QUESTION: Polaron on one site: what does leaving out the hopping cost?

For one electron on one site, coupled to one oscillator by

H = Ω b†b + g c†c (b + b†),

I have the zero-temperature Green function as a continued fraction and as a sum:

G₀(ω) = 1/(ω − g²/(ω − Ω − 2g²/(ω − 2Ω − …)))
      = exp(−a²) Σₙ (a²ⁿ/n!) / (ω + g²/Ω − nΩ),  a = g/Ω, n = 0, 1, 2, …

From it I read the ground-state energy E₀ = −g²/Ω, the weight Z = exp(−a²) and the mean phonon number a². I want to use this for an electron on Ti³⁺ in rutile TiO₂ with an 80 meV mode. But the electron could hop to the next Ti site along the c axis. Where does the derivation use the absence of hopping, what is the first correction, and how large is it here?

ANSWER

The absence of hopping is what closes the recursion. With a hopping amplitude t, the energy changes at order t by −2tZ cos k. In the model below the order-t² shift at k = 0 is larger than that, and the weight Z has the largest relative change of your three quantities.

Conventions: ħ = 1, so ω and Ω are energies. The site energy is zero, Im ω > 0, and there is one electron, whose spin plays no part. The phonons start in their vacuum |0⟩.

1. Where the assumption enters

Start from c†|0⟩ and let H act. It reaches the states |n⟩ with the electron on its site and n phonons there:

H|n⟩ = nΩ|n⟩ + g√(n+1) |n+1⟩ + g√n |n−1⟩.

The matrix of ω − H is therefore tridiagonal. Eliminating the states from the top down gives

Dₙ = ω − nΩ − (n+1)g²/Dₙ₊₁,  G₀ = 1/D₀,

which is your continued fraction. The sum follows from the shifted operator B = b + a, since H = Ω B†B − g²/Ω in the one-electron space. The overlap of |0⟩ with the n-th shifted level has the square exp(−a²) a²ⁿ/n!.

Now take a ring of N equivalent sites, with N at least three, each with its own oscillator, and add

V = −t Σⱼ (c†ⱼ₊₁cⱼ + c†ⱼcⱼ₊₁),  t > 0.

Acting on |n⟩, V moves the electron to a neighbour and leaves the n phonons behind. That state is not among the |n⟩. Each level of the recursion acquires new branches, and the single chain of fractions no longer closes. Setting t = 0 removes these branches.

2. The correction of order t

Expand the resolvent: (ω − H₀ − V)⁻¹ = R₀ + R₀VR₀ + …, with R₀ = (ω − H₀)⁻¹.

The Green function is taken between states without phonons. At order t the electron starts on site j, hops once and ends on a neighbour. Phonons left on j can't be absorbed after the hop, so there must be none at that moment. Each R₀ then contributes one factor G₀(ω), and the neighbour element is −t G₀(ω)². The same-site element has no term of order t, because one hop changes the site.

With k = 2πm/N and εₖ = −2t cos k, the Fourier sum is

G(k,ω) = G₀(ω) + εₖ G₀(ω)² + O(t²).

To read off the new pole, expand G₀ near E₀:

G₀ = Z/(ω − E₀) − Z S(a²)/Ω + …,  S(x) = Σ xⁿ/(n·n!), n = 1, 2, …

A pole with energy E₀ + δ and weight Z + ζ has the expansion

Z/(ω − E₀) + ζ/(ω − E₀) + Zδ/(ω − E₀)² + ….

Comparing the double and simple poles gives

δ = Zεₖ = −2tZ cos k,
ζ/Z = (4tZ/Ω) S(a²) cos k.

The phonon number follows from the Hellmann–Feynman theorem, N_ph = ∂E/∂Ω at fixed g and t:

N_ph = a² [1 − (4tZ/Ω) cos k] + O(t²).

At k = 0 hopping lowers the energy, raises the weight of the phonon-free state and reduces the number of phonons.

3. Why the next order is needed for the energy

The order-t shift carries the factor Z because both oscillators must go from ground state to ground state when the electron hops. At order t² the intermediate state may be excited, so this restriction is lifted halfway.

Take the electron on site i with its oscillator in the shifted ground state. A hop to i+1 leaves n quanta on the old site and creates m quanta of the shifted oscillator on the new one. Both numbers have Poisson distributions with mean a², so M = n + m has a Poisson distribution with mean 2a². The intermediate state lies MΩ above the start. Hopping there and back contributes

−t² Σ exp(−2a²) (2a²)ᴹ/(M!·MΩ) = −(t²Z²/Ω) S(2a²),  M = 1, 2, …

for each of the two neighbours. M = 0 is left out because it belongs to the ground-state manifold.

The electron may also continue to i+2. Site i must then be left without phonons, which requires n = 0. The sum over m gives an amplitude −(t²Z²/Ω) S(a²) in each direction. Together:

E(k) = −g²/Ω − 2tZ cos k − (2t²Z²/Ω) [S(2a²) + S(a²) cos 2k] + O(t³).

At k = 0 the ratio of the t² term to the t term is (tZ/Ω)[S(2a²) + S(a²)].

4. Size for the Ti³⁺ model

The sites are Ti ions that follow one another by the lattice translation c. The mode energy is your Ω = 80 meV. I assume a coupling g = 160 meV and a hopping amplitude t = 20 meV. The results belong to this model, not to measured TiO₂.

Without hopping:
• a² = 4
• E₀ = −320 meV
• Z = 0.0183

Changes at k = 0:
• energy, order t: −0.733 meV
• energy, order t²: −1.53 meV
• weight Z, order t: 32.4 % of its value
• phonon number, order t: −1.83 % of its value

The two energy terms would be equal at t = 9.59 meV. The assumed t lies above that, so stopping at order t would miss the larger part of the shift.

The t² term takes the same value at k = 0 and k = π. For even N, the energy difference between these two points is therefore 4tZ + O(t³). Its leading term is 1.47 meV, against 4t = 80 meV for the bare electron.

5. A check that does not expand in t

Three sites are enough to test the formulas. Measure the oscillator positions from the electron and use the three Fourier modes of the ring. A hop then multiplies the phonon state by a phase, and for each k

Hₖ = Ω(n₀ + n₊ + n₋) + (g/√3) Σ_q (B_q + B_q†) − 2t cos[k + 2π(n₊ − n₋)/3],

where q runs over 0, + and −. Mode 0 separates. It adds one third of −g²/Ω to the energy, a factor exp(−a²/3) to the weight and a²/3 to the phonon number. The other two modes I diagonalised numerically, keeping the lowest twelve number states of each.

At k = 0, with the parameters above, hopping changes the three-site ring as follows:
• energy: −2.35 meV, against −2.26 meV from the terms through t²
• weight Z: 42.0 %, against 32.4 % from order t
• phonon number: −2.75 %, against −1.83 % from order t

The differences come from the omitted powers of t and from the cut in the number states. For the energy the omitted powers start at t³; for the other two they start at t².

The ring's energy bends down away from the straight order-t line as t grows, and the curve through t² follows most of that bend. Plotted is the energy change at k = 0 against the hopping amplitude, with Ω = 80 meV and g = 160 meV held fixed.

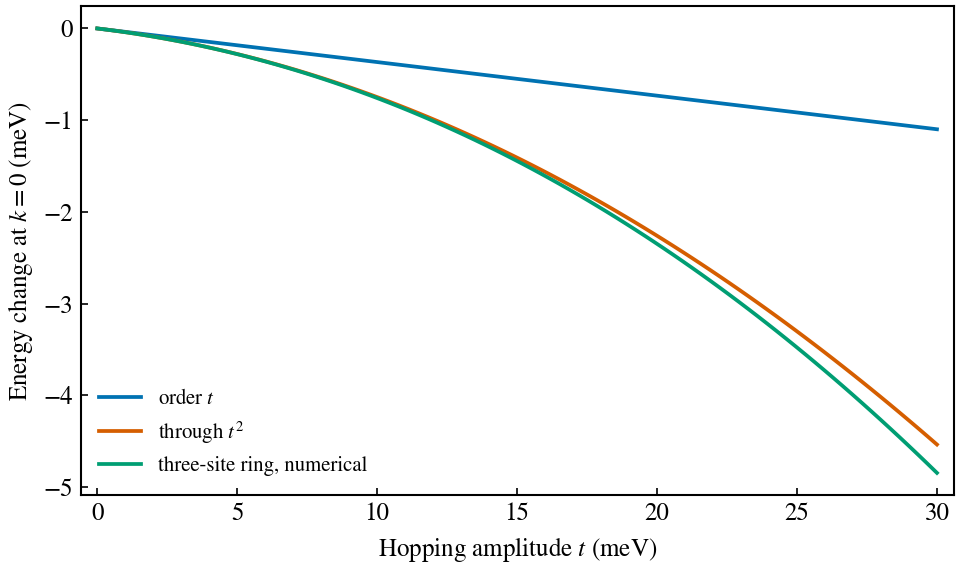

6. What this means for your three quantities

In this model the energy −g²/Ω changes by 0.734 % in the three-site ring, while Z changes by 42.0 %. The phonon number also changes by a smaller fraction than Z. You can see the reason for the contrast at order t: the relative change of Z contains the sum S(a²) over excited levels, while that of the phonon number does not.

So for these parameters the t = 0 formula serves better for the energy and the phonon number than for the weight of the phonon-free state. To correct that weight at small t, multiply exp(−a²) by 1 + (4tZ/Ω) S(a²) cos k.